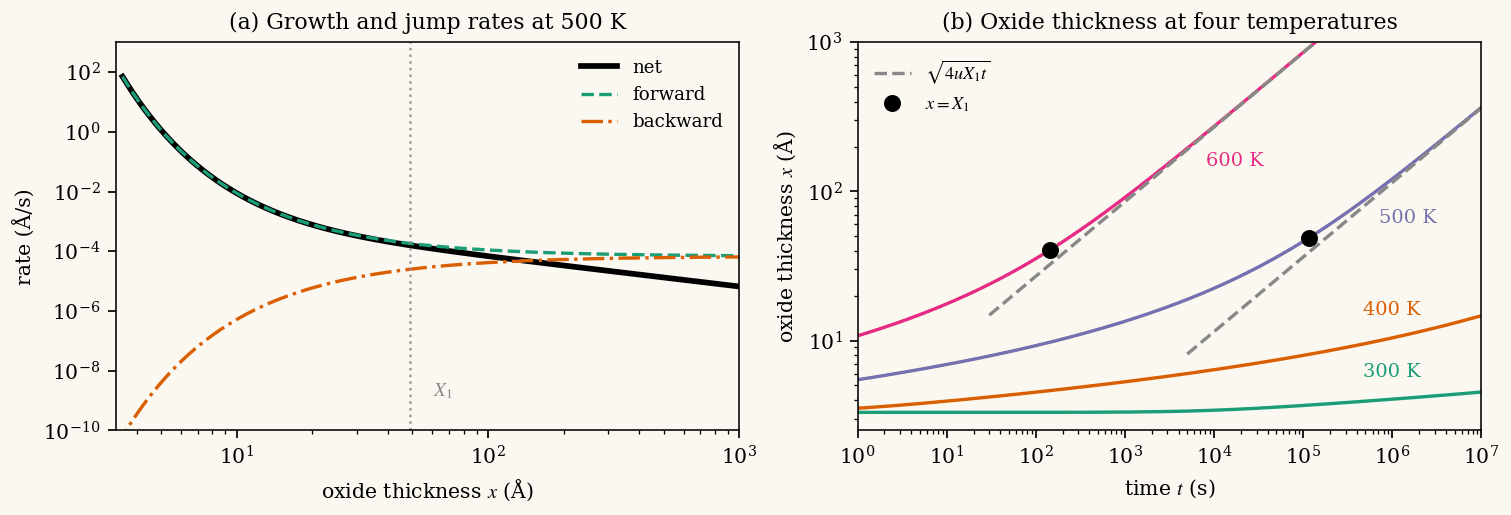

The figure shows a model metal's oxide growing by ion jumps under a fixed voltage across the film. Without a field, each direction would contribute a rate $u$. At thickness $x$, the field changes this to $u\,e^{X_1/x}$ forward and $u\,e^{-X_1/x}$ backward, with $X_1\propto 1/T$.

**1. In panel (a), how much do backward jumps matter at the dotted line?**

There $x=X_1$, so the backward rate is $e^{-2}\approx 0.14$ of the forward rate. Ignoring it overstates growth by about 16%. Further left, the black and teal curves merge and the correction is negligible. At the right edge, the two jump rates nearly cancel, leaving a net rate about a tenth of either.

**2. How can you find $X_1$ from the crossing of the black and orange curves?**

Where net equals backward, forward must be twice backward. Thus $e^{2X_1/x}=2$, or $X_1=\tfrac12 x\ln 2\approx 0.35\,x$. Read the crossing thickness, multiply by 0.35, and you land on the dotted line.

**3. At the 500 K dot in panel (b), the film is about a quarter thicker than the dashed parabola predicts. Does the growth rate at that thickness explain all of this?**

No. The parabola replaces $\sinh(X_1/x)$ by $X_1/x$ in the net rate $2u\sinh(X_1/x)$. At the dot, this underestimates the rate by a factor of only $\sinh 1\approx1.18$. The larger lead in thickness was inherited from earlier, when the field's effect was much stronger.

**4. Where would the 400 K dot lie?**

The time to reach $X_1$ scales as $X_1/u$, because the starting film is thin enough to matter little. With $u\propto e^{-W/k_BT}$ and $W=1.68$ eV, cooling from 500 to 400 K multiplies this time by

$$\frac{500}{400}\,e^{9.75}\approx 2.1\times10^4.$$

Apply that to the time of the 500 K dot: the result is roughly 80 years, far beyond the right edge. The dot's height would rise by only 25%. Temperature barely moves the thickness at which the regimes change, but enormously shifts when the film gets there.

Run time: the run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
